\section*{How much cooler than the susceptor is a wafer on a hydrogen gap, and what does bow do to it?}

I am working through the heat balance for GaN growth on a sapphire wafer. The susceptor is held at 1050~$^\circ$C. The wafer rests on a rim, so its lower face, which carries an opaque coating, lies 0.1~mm above the susceptor, and H$_2$ fills the gap. For the heat leaving through the top of the wafer I assume a flux of 8~W/cm$^2$.

How far below the susceptor temperature does the wafer sit? If the wafer bows so that the gap grows locally by 0.02~mm, how much does the temperature drop change? I have a formula with two conductances in parallel, but I would like to see it confirmed by a second argument that does not repeat the first.

\section*{Answer}

Let $T_s$ be the susceptor temperature, $T_w$ the temperature of the wafer's lower face, $g$ the gap and $q$ the upward heat flux. The offset is $\Delta T=T_s-T_w$, positive when the wafer is cooler. With $k_g$ the thermal conductivity of the gas, the result is
\begin{equation}
\Delta T=\frac{q}{k_g/g+h_r},\qquad h_r=4\,\varepsilon_{\rm eff}\,\sigma T_s^3,
\end{equation}
\begin{equation}
\delta(\Delta T)=\frac{q\,(k_g/g^2)}{(k_g/g+h_r)^2}\,\delta g .
\end{equation}
Here $\sigma$ is the Stefan--Boltzmann constant, and $\varepsilon_{\rm eff}$ combines the emissivities $\varepsilon_s$ of the susceptor and $\varepsilon_w$ of the coated lower face:
\begin{equation}
\frac{1}{\varepsilon_{\rm eff}}=\frac{1}{\varepsilon_s}+\frac{1}{\varepsilon_w}-1 .
\end{equation}
A positive $\delta g$ means a wider gap, hence a cooler wafer. Temperatures in $T_s^3$ are absolute, and $q$ and $T_s$ are held fixed when $g$ changes.

The first derivation adds up heat fluxes. The second minimises a functional and obtains the effect of bow without differentiating the formula for $\Delta T$.

\subsection*{Route 1: add the fluxes}

\textbf{Conduction.} Let $z$ run upward from the susceptor at $z=0$ to the wafer at $z=g$. In steady state, gas at rest with constant $k_g$ obeys
\begin{equation}
k_g\frac{d^2T}{dz^2}=0,\qquad T(0)=T_s,\quad T(g)=T_w .
\end{equation}
The solution is $T(z)=T_s-\Delta T\,z/g$. Fourier's law then gives the upward conductive flux
\begin{equation}
q_c=-k_g\frac{dT}{dz}=\frac{k_g}{g}\,\Delta T .
\end{equation}

\textbf{Radiation.} Let $J_s$ be the total radiative flux leaving the susceptor, emitted plus reflected, and $J_w$ the same for the lower face of the wafer. For opaque grey faces the reflectance is one minus the emissivity. Between wide parallel faces, all that leaves one face reaches the other, so
\begin{align}
J_s&=\varepsilon_s\sigma T_s^4+(1-\varepsilon_s)J_w,\\
J_w&=\varepsilon_w\sigma T_w^4+(1-\varepsilon_w)J_s .
\end{align}
Write $D=1-(1-\varepsilon_s)(1-\varepsilon_w)=\varepsilon_s+\varepsilon_w-\varepsilon_s\varepsilon_w$. Substituting each equation into the other gives
\begin{align}
J_s&=\frac{\varepsilon_s\sigma T_s^4+(1-\varepsilon_s)\varepsilon_w\sigma T_w^4}{D},\\
J_w&=\frac{\varepsilon_w\sigma T_w^4+(1-\varepsilon_w)\varepsilon_s\sigma T_s^4}{D}.
\end{align}
In the difference, the factor multiplying $\varepsilon_s\sigma T_s^4$ is $1-(1-\varepsilon_w)=\varepsilon_w$, and the factor multiplying $\varepsilon_w\sigma T_w^4$ is $(1-\varepsilon_s)-1=-\varepsilon_s$. The net upward flux is therefore
\begin{equation}
q_r=J_s-J_w=\frac{\varepsilon_s\varepsilon_w}{D}\,\sigma\,(T_s^4-T_w^4)
=\varepsilon_{\rm eff}\,\sigma\,(T_s^4-T_w^4).
\end{equation}
Now insert $T_w=T_s-\Delta T$ and expand:
\begin{equation}
T_s^4-T_w^4=4T_s^3\Delta T-6T_s^2\Delta T^2+4T_s\Delta T^3-\Delta T^4 .
\end{equation}
To first order in $\Delta T/T_s$ this leaves $q_r=h_r\Delta T$ with $h_r=4\varepsilon_{\rm eff}\sigma T_s^3$.

\textbf{Balance.} In steady state the wafer passes on what it receives, so
\begin{equation}
q=q_c+q_r=\left(\frac{k_g}{g}+h_r\right)\Delta T ,
\end{equation}
which is the stated offset.

\textbf{Bow.} With $q$, $k_g$ and $h_r$ fixed, the chain rule gives
\begin{equation}
\frac{d\,\Delta T}{dg}=-\frac{q}{(k_g/g+h_r)^2}\left(-\frac{k_g}{g^2}\right)
=\frac{q\,k_g}{(k_g+h_rg)^2},
\end{equation}
which is the stated sensitivity after multiplication by $\delta g$. For a finite $\delta g$, write $\Delta T=qg/(k_g+h_rg)$ and subtract the values at the two gaps. The terms in $h_rg(g+\delta g)$ cancel, leaving
\begin{equation}
\Delta T(g+\delta g)-\Delta T(g)=\frac{q\,k_g\,\delta g}{(k_g+h_rg)\,[k_g+h_r(g+\delta g)]}.
\end{equation}
For $\delta g>0$ this is smaller than the linear estimate, because the second bracket exceeds the first.

\subsection*{Route 2: minimise, then stretch the gap}

\textbf{Radiation from a small departure from equilibrium.} Start with both faces at $T_s$. They exchange no net heat. Now cool the wafer by a small $\Delta T$. The susceptor's own emission is unchanged, while the wafer's emission falls by $\varepsilon_wM'(T_s)\Delta T$, where $M(T)$ is the blackbody flux.

Follow radiation emitted by the wafer. At its first arrival the susceptor absorbs a fraction $\varepsilon_s$. Each further round trip multiplies the remaining radiation by $(1-\varepsilon_s)(1-\varepsilon_w)$. The fraction finally absorbed by the susceptor is
\begin{equation}
\varepsilon_s\sum_{n=0}^{\infty}\left[(1-\varepsilon_s)(1-\varepsilon_w)\right]^n
=\frac{\varepsilon_s}{\varepsilon_s+\varepsilon_w-\varepsilon_s\varepsilon_w}.
\end{equation}
The susceptor therefore receives less heat from the wafer by $\varepsilon_{\rm eff}M'(T_s)\Delta T$. This deficit is the net upward flux.

Planck's law supplies $M'$. With $x=h\nu/k_BT$, where $h$ is Planck's constant, $\nu$ the frequency, $k_B$ Boltzmann's constant and $c$ the speed of light,
\begin{equation}
M'(T)=\frac{2\pi k_B^4T^3}{h^3c^2}\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx
=\frac{2\pi k_B^4T^3}{h^3c^2}\,\frac{4\pi^4}{15}=4\sigma T^3 ,
\end{equation}
since $\sigma=2\pi^5k_B^4/(15h^3c^2)$. The radiative conductance is again $h_r=4\varepsilon_{\rm eff}\sigma T_s^3$.

\textbf{A functional for the gap.} Let $u(z)=T_s-T(z)$, with $u(0)=0$ and the value $u(g)$ free. Consider
\begin{equation}
\Phi[u]=\frac{k_g}{2}\int_0^g\left(\frac{du}{dz}\right)^2dz+\frac{h_r}{2}\,u(g)^2-q\,u(g).
\end{equation}
Vary $u$ by $\eta(z)$ with $\eta(0)=0$ and integrate by parts:
\begin{equation}
\delta\Phi=-k_g\int_0^g u''\,\eta\,dz+\left[k_gu'(g)+h_ru(g)-q\right]\eta(g).
\end{equation}
This vanishes for every $\eta$ if heat is conserved in the gas and at the wafer's lower face. Those are the conditions for steady state. The second-order term, $\frac{k_g}{2}\int\eta'^2dz+\frac{h_r}{2}\eta(g)^2$, is positive for every nonzero $\eta$, so the steady state is the unique minimum of $\Phi$.

\textbf{The minimum without a differential equation.} The Cauchy--Schwarz inequality gives
\begin{equation}
u(g)^2=\left(\int_0^g u'\,dz\right)^2\le g\int_0^g u'^2\,dz .
\end{equation}
With $G=k_g/g+h_r$ it follows that
\begin{equation}
\Phi\ge\frac{G}{2}u(g)^2-q\,u(g)
=\frac{G}{2}\left[u(g)-\frac{q}{G}\right]^2-\frac{q^2}{2G}
\ge-\frac{q^2}{2G}.
\end{equation}
Both inequalities become equalities when $u'$ is uniform and $u(g)=q/G$. Thus
\begin{equation}
\Delta T=\frac{q}{G},\qquad \Phi_{\min}=-\frac{q^2}{2G}=-\frac{q\,\Delta T}{2}.
\end{equation}

\textbf{Bow by stretching.} Set $z=gs$ and $u(z)=v(s)$, so that $s$ runs from 0 to 1 whatever the gap:
\begin{equation}
\Phi=\frac{k_g}{2g}\int_0^1\left(\frac{dv}{ds}\right)^2ds+\frac{h_r}{2}v(1)^2-q\,v(1).
\end{equation}
A small change of $g$ also changes the minimising $v$, but at a minimum that change has no first-order effect on $\Phi$. Only the explicit $g$ contributes. Since $dv/ds=\Delta T$ at the minimum,
\begin{equation}
\frac{d\Phi_{\min}}{dg}=-\frac{k_g\,\Delta T^2}{2g^2}.
\end{equation}
On the other hand $\Phi_{\min}=-q\Delta T/2$ with $q$ fixed. Equating the two derivatives gives
\begin{equation}
\frac{d\,\Delta T}{dg}=\frac{k_g\,\Delta T^2}{q\,g^2}
=\frac{q\,(k_g/g^2)}{(k_g/g+h_r)^2},
\end{equation}
in agreement with Route 1. The middle expression also reads
\begin{equation}
\frac{\delta(\Delta T)}{\Delta T}=\frac{q_c}{q}\,\frac{\delta g}{g},\qquad q_c=\frac{k_g\Delta T}{g}.
\end{equation}
The relative change of the offset is the relative change of the gap, multiplied by the share of heat that the gas conducts.

\subsection*{Your numbers}

I treat your stack as a model with an assumed gas conductivity of 0.5~W/(m\,K) and assumed emissivities of 0.9 for the susceptor and 0.6 for the coated lower face. The temperatures below belong to this model.

\begin{itemize}
\item The susceptor is at 1323.2~K, and the effective emissivity is 0.562.
\item The gas conductance $k_g/g$ is 0.500~W/(cm$^2$\,K), and $h_r$ is 0.0296~W/(cm$^2$\,K). The gas carries 94.4~percent of the heat.
\item The wafer's lower face is cooler than the susceptor by 15.11~K.
\item The sensitivity is 143~K per mm of gap. Your bow adds 2.85~K in the linear formula and 2.82~K in the finite-change formula.
\end{itemize}

Keeping the full fourth-power law in the Route 1 balance and solving for the root gives an offset of 15.12~K and a bow contribution of 2.83~K.

The sensitivity $qk_g/(k_g+h_rg)^2$ rises as the gap narrows and tends to $q/k_g$, here 160~K/mm, as $g\to0$. A smaller gap therefore lowers the offset itself, but it does not lower the temperature change per unit of bow.

The approach of the sensitivity to $q/k_g$ as $g\to0$ appears as a slope when $\Delta T=qg/(k_g+h_rg)$ is plotted against the gap, here with $q$ = 8~W/cm$^2$, $k_g$ = 0.5~W/(m\,K) and $h_r$ = 0.0296~W/(cm$^2$\,K) held fixed. The curve leaves the origin along the straight line for conduction alone and bends below it as the gap widens, so the offset is smallest where the curve is steepest.

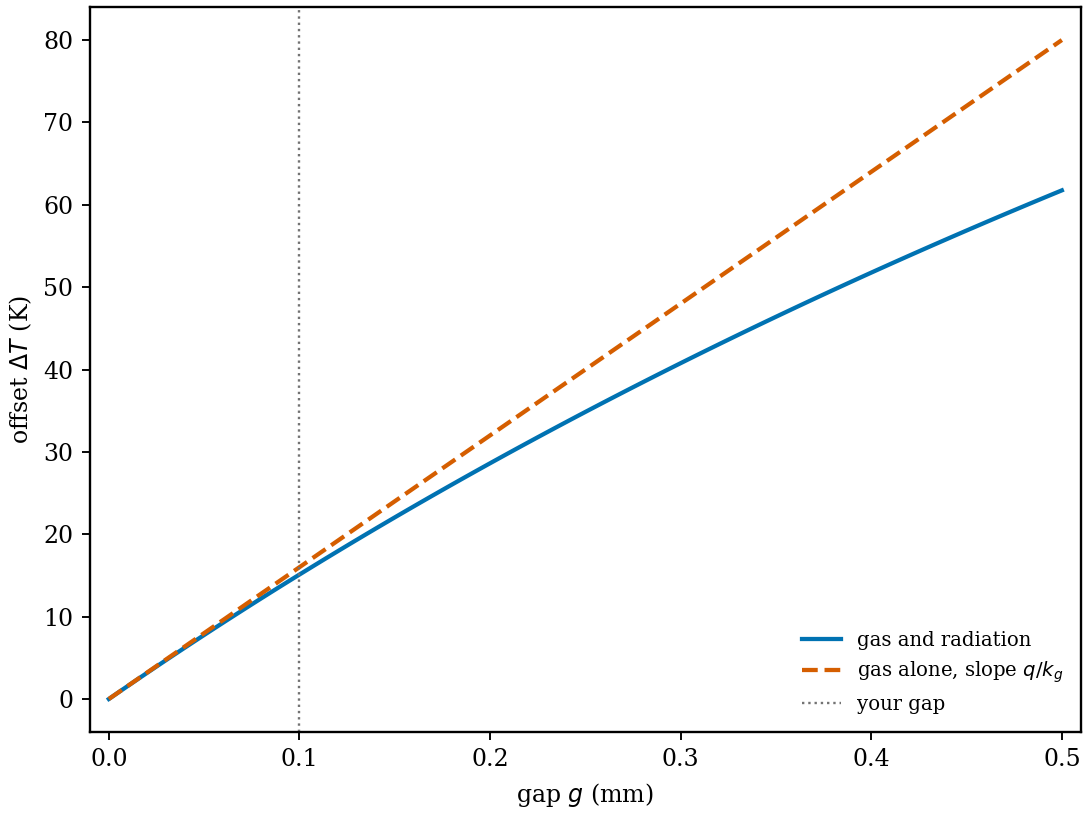

\subsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item The gap varies slowly along the wafer, so each point can be treated as a pair of wide parallel faces. Lateral heat flow is left out.
\item The gas is at rest, has constant $k_g$, neither absorbs nor emits radiation, and has the temperature of each face where it touches it.
\item The faces are opaque and grey, with emissivities independent of temperature and direction. Radiation crosses the gap as freely propagating waves, so $h_r$ does not depend on $g$.
\item Radiation is kept to first order in $\Delta T/T_s$.
\item $T_s$ and $q$ stay fixed as the wafer bows.
\end{itemize}

If the wafer has a constant thermal resistance $R_w$ per unit area, its upper face is cooler by a further $qR_w$. At fixed $q$ this term does not depend on $g$, so the sensitivity applies to the upper face as well.

The condition of fixed $q$ can be relaxed. Suppose the loss from the top falls by $h_t$ per kelvin of cooling of the lower face. Then $\delta q=-h_t\,\delta(\Delta T)$, and varying $q=G\Delta T$ gives
\begin{equation}
\delta(\Delta T)=\frac{(k_g/g^2)\,\Delta T}{k_g/g+h_r+h_t}\,\delta g .
\end{equation}
For $h_t>0$ this is smaller than the fixed-flux result, which returns at $h_t=0$.

\textbf{Route 1 in particular} uses the Stefan--Boltzmann law at two separate temperatures and a local balance of fluxes. Linearisation enters after the radiative exchange has been found, so the same balance can be solved with the fourth powers intact.

\textbf{Route 2 in particular} uses Planck's law and the absence of net exchange at equal temperatures, and it is linear from the start. Positive $k_g$ and non-negative $h_r$ are sufficient for the minimum of its functional to be unique. Its bow step needs $q$ and $h_r$ to be independent of $g$, so that the explicit $g$-dependence sits in the conduction term alone.